Dear colleague,

A double dot held in its ground state loads your resonator with an extra capacitance, and the resonance moves down. For a charge splitting W that is large compared with ħω_r, the two statements to be derived are

C_q = 2(eβ)²t²/W³, with W = √(ε² + 4t²),   (1)

δω = −ω_r C_q/(2C).   (2)

I derive them twice: first from the curvature of the ground-state energy, then from the photon ladder of the quantised resonator. The second route also shows that (2) equals the dispersive shift when the counter-rotating term is kept, and that without this term the slow resonator shows half the shift.

THE MODEL AND ITS CONVENTIONS

One hole sits in dot 1 or dot 2. In the basis of these two charge states

H_d(ε) = (ε/2)σ_z + tσ_x,   (3)

where σ_z is +1 in dot 1 and −1 in dot 2, ε is the energy difference between the two charge states, and t > 0 is the tunnel matrix element. The eigenvalues are ±W/2, so the smallest splitting is 2t, at ε = 0. The spin of the hole does not enter the model.

The resonator is an inductance L in parallel with a capacitance C, and ω_r = 1/√(LC). C is the total capacitance with the hole frozen in one dot, taken to be the same for either dot. Let V be the oscillating voltage on the gate, measured from the operating point. It moves the detuning by

ε(V) = ε + eβV,   (4)

with e > 0 the elementary charge and β the dimensionless lever arm for the detuning, that is, the difference of the two dots' lever arms. The sign of β depends on which dot the gate favours, but (1) contains β². The tunnel element t does not depend on V.

With the node flux Φ, the time τ and V = dΦ/dτ, dot and circuit together have the Lagrangian

ℒ = CV²/2 − Φ²/(2L) − H_d(ε + eβV).   (5)

An energy proportional to V and common to both dots would add a total time derivative to (5). It changes no equation of motion, so I have dropped it.

FIRST DERIVATION: CURVATURE OF THE GROUND-STATE ENERGY

Let the voltage vary so slowly that the hole stays in the instantaneous ground state. Then H_d in (5) may be replaced by its lowest eigenvalue,

E_g(V) = −½√((ε + eβV)² + 4t²).   (6)

The circuit is now a classical system with one coordinate, Φ. Its equation of motion, d(∂ℒ/∂V)/dτ = ∂ℒ/∂Φ, reads

d/dτ [CV − dE_g/dV] = −Φ/L.   (7)

The bracket is the charge on the node. The hole contributes −dE_g/dV to it, and for a small voltage this contribution is a constant plus C_q V, where

C_q = −d²E_g/dV² at V = 0.   (8)

To evaluate this, differentiate W with respect to ε:

dW/dε = ε/W,

d²W/dε² = 1/W − ε²/W³ = (W² − ε²)/W³ = 4t²/W³.

Each derivative with respect to V brings a factor eβ, and E_g = −W/2 brings a factor ½ after the two minus signs cancel. Hence

C_q = (eβ)² · ½ · 4t²/W³ = 2(eβ)²t²/W³,

which is (1). It is positive: the ground-state energy bends downwards as a function of voltage, and the hole adds to the capacitance.

With (8), equation (7) becomes

(C + C_q) d²Φ/dτ² = −Φ/L.

The loaded resonator therefore oscillates at

ω = 1/√(L(C + C_q)) = ω_r (1 + C_q/C)^(−1/2).   (9)

Expanding to first order in C_q/C gives ω − ω_r = −ω_r C_q/(2C), which is (2).

The same steps apply to a hole that stays in the excited state. Its energy is +W/2, so its capacitance is −C_q and its first-order shift is +ω_r C_q/(2C).

SECOND DERIVATION: THE PHOTON LADDER

This route makes no use of the curvature of E_g. It treats the resonator as a quantum oscillator and asks how the hole changes the spacing between its levels.

Start again from (5), now keeping H_d as an operator. The momentum conjugate to Φ is

Q = ∂ℒ/∂V = CV − (eβ/2)σ_z.

The Hamiltonian H = QV − ℒ is then

H = [Q + (eβ/2)σ_z]²/(2C) + Φ²/(2L) + H_d(ε).

Since σ_z² = 1, the square gives Q²/(2C), a term linear in Q, and the constant (eβ)²/(8C). Dropping the constant,

H = Q²/(2C) + Φ²/(2L) + H_d(ε) + (eβ/2)(Q/C)σ_z.   (10)

Now quantise with [Φ, Q] = iħ and write Q/C = V_0(a + a†). The ground state of the free oscillator holds half of its energy ħω_r/2 in the capacitor, so CV_0²/2 = ħω_r/4 and

V_0 = √(ħω_r/(2C)).

The coupling in (10) becomes λ(a + a†)σ_z with λ = eβV_0/2.

We need σ_z between the eigenstates |g⟩ and |e⟩ of H_d. Differentiating the eigenvalues ∓W/2 with respect to ε/2 gives the diagonal elements (Hellmann–Feynman theorem):

⟨g|σ_z|g⟩ = −ε/W, ⟨e|σ_z|e⟩ = +ε/W.

Because σ_z² = 1, the squared elements in one row add up to 1. Therefore

|⟨e|σ_z|g⟩|² = 1 − ε²/W² = 4t²/W².

The transverse coupling energy is thus

G = λ · 2t/W = eβV_0 t/W.   (11)

Take the state |g, n⟩ with n photons. The coupling changes the photon number by one, so at second order there are four intermediate states. Each contributes its squared matrix element divided by the energy of |g, n⟩ minus that of the intermediate state.

The states |g, n−1⟩ and |g, n+1⟩ leave the hole in its ground state. Together they give

(λε/W)² [n/(ħω_r) − (n+1)/(ħω_r)] = −(λε/W)²/(ħω_r).

This does not depend on n. It moves the whole ladder without changing its spacing, so the longitudinal coupling drops out of the frequency shift at this order.

The state |e, n−1⟩ is reached by absorbing a photon and exciting the hole. This is the rotating term, and it gives

−G² n/(W − ħω_r).

The state |e, n+1⟩ is reached by emitting a photon and exciting the hole. This is the counter-rotating term, and it gives

−G² (n+1)/(W + ħω_r).

The shift of the resonator is the change in spacing between neighbouring levels n and n+1:

ħδω = −G² [1/(W − ħω_r) + 1/(W + ħω_r)] = −2G²W/(W² − ħ²ω_r²).   (12)

Insert G² = (eβ)²t²ħω_r/(2CW²) from (11) and divide by ħ:

δω = −(ω_r/(2C)) · 2(eβ)²t²/[W(W² − ħ²ω_r²)].   (13)

When ħω_r/W tends to zero, the last fraction tends to 2(eβ)²t²/W³. The photon ladder therefore gives both (1) and (2), with C_q now read off as the quantity that multiplies −ω_r/(2C).

WHY THE COUNTER-ROTATING TERM MATTERS

In the slow limit the two terms in the bracket of (12) both tend to 1/W. Each supplies half of the shift. Keeping the rotating term alone would give −G²/W instead of −2G²/W, and a capacitance inferred from it would be half of (1).

At finite frequency the rotating term supplies the fraction

[1/(W − ħω_r)] / [2W/(W² − ħ²ω_r²)] = ½(1 + ħω_r/W).   (14)

This is smaller than 1 whenever ħω_r < W. On the slow side of the charge resonance, then, the rotating term alone never reproduces the full second-order shift.

WHAT EACH ROUTE ASSUMES

Both routes share the model (3) to (5): two charge states, a tunnel element and a geometric capacitance that do not respond to the voltage or to the hole's position, and no relaxation or dephasing of the hole. Their agreement checks the treatment of the moving hole. It does not check these shared premises.

The first route assumes in addition:

(a) The hole follows the instantaneous ground state, which requires ħω_r ≪ W.
(b) The voltage swing is small, e|βV| ≪ W, so that E_g may be cut off after its quadratic term.
(c) C_q ≪ C, for the step from (9) to (2). The capacitance (1) itself does not need this.

It does not need a quantised resonator. Definition (8) also holds for a ground-state energy from a model with more than two charge states, provided that the hole follows that ground state.

The second route assumes in addition:

(a) The resonator is a quantum oscillator and the hole starts in |g⟩.
(b) Second-order perturbation theory suffices for the photon numbers in question. For ħω_r ≪ W this includes C_q ≪ C, as in the first route, because (2) is the first-order term of (9).
(c) ħω_r ≪ W, for the last step from (13) to (1) and (2).

Assumption (c) enters at the end, so (13) also covers a resonator that is not slow, as long as (b) holds. Dividing (13) by (2) gives the factor that the first route leaves out:

1/(1 − ħ²ω_r²/W²).   (15)

NUMBERS FOR YOUR GERMANIUM DEVICE

Take a model double dot with one hole in germanium, t = 40 µeV, and a resonator at 2 GHz. For the two quantities still missing I assume a lever arm β = 0.1 and a capacitance C = 100 fF. The results below belong to this model.

The photon energy is ħω_r = 8.27 µeV and the smallest splitting is 2t = 80 µeV, a ratio of 0.103. The zero-point voltage is V_0 = 2.57 µV, and at ε = 0 the transverse coupling is G = 0.129 µeV.

Here are the capacitance and three versions of δω/2π at three detunings:

ε = 0
  W = 80 µeV, C_q = 10.0 aF
  slow limit (2): −100.1 kHz
  both terms (13): −101.2 kHz
  rotating term alone: −55.84 kHz

ε = 2t
  W = 113 µeV, C_q = 3.54 aF
  slow limit (2): −35.40 kHz
  both terms (13): −35.59 kHz
  rotating term alone: −19.10 kHz

ε = 4t
  W = 179 µeV, C_q = 0.896 aF
  slow limit (2): −8.956 kHz
  both terms (13): −8.976 kHz
  rotating term alone: −4.695 kHz

At ε = 0 the factor (15) is 1.011, while the rotating term alone supplies the fraction 0.552 of the full shift. In this model the slow limit is therefore a much smaller error than the loss of the counter-rotating term.

The dip from the rotating term alone is only a little more than half as deep as the other two. The curves show the three versions of δω/2π against ε/t, with t = 40 µeV, ω_r/2π = 2 GHz, β = 0.1 and C = 100 fF held fixed. The slow limit and the result with both terms almost coincide over the whole sweep.

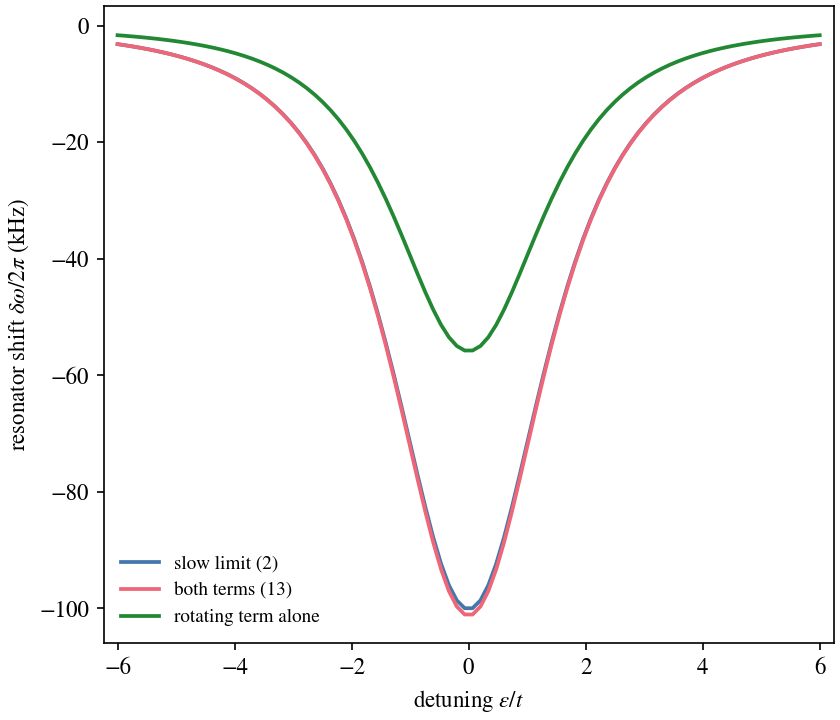

The perturbation theory can be checked against a direct diagonalisation of (10). With the photon space cut off at ten states and ε = 2t, where the longitudinal coupling is present too, the spacing between the two lowest levels is shifted by −35.59 kHz. This agrees with (13) to better than one part in a thousand.

READING t AND |β| FROM A DETUNING SWEEP

Formula (1) fixes the shape of the dip you would record while sweeping the dc voltage on the same gate through ε = 0. The peak capacitance is

C_q(0) = (eβ)²/(4t).   (16)

C_q falls to half of this when W³ has doubled, that is, when ε² + 4t² = 2^(2/3) · 4t². The half width at half maximum, in gate voltage, is therefore

v = 2ts/(e|β|), with s = √(2^(2/3) − 1) = 0.766.   (17)

For the model above, the full width 2v is 1.23 mV.

Let D be the magnitude of δω at the centre of the dip. From (2) and (16), D = ω_r(eβ)²/(8tC). Multiplying by (17) removes t:

Dv = ω_r e|β| s/(4C).

So the depth and width of the dip, together with C and ω_r, give first the magnitude of the lever arm and then the tunnel element:

e|β| = 4CDv/(ω_r s), t = e|β|v/(2s).   (18)

The area under the capacitance curve supplies a second relation. The integral of 2t²/W³ over all ε is 1, and dV = dε/(eβ), so

∫ C_q dV = e|β|.   (19)

This is the magnitude of the charge that the node takes up when the hole passes completely from one dot to the other. It does not depend on t. By (2), the integrated frequency shift over the same sweep is −ω_r e|β|/(2C), which determines |β| without a fit to the line shape.

Relations (16) to (19) use the slow limit. If ħω_r/W is not small at the centre of the dip, fit the sweep with (13) instead, using W = √(ε² + 4t²) at each detuning, provided that second-order perturbation theory holds at every detuning in the sweep.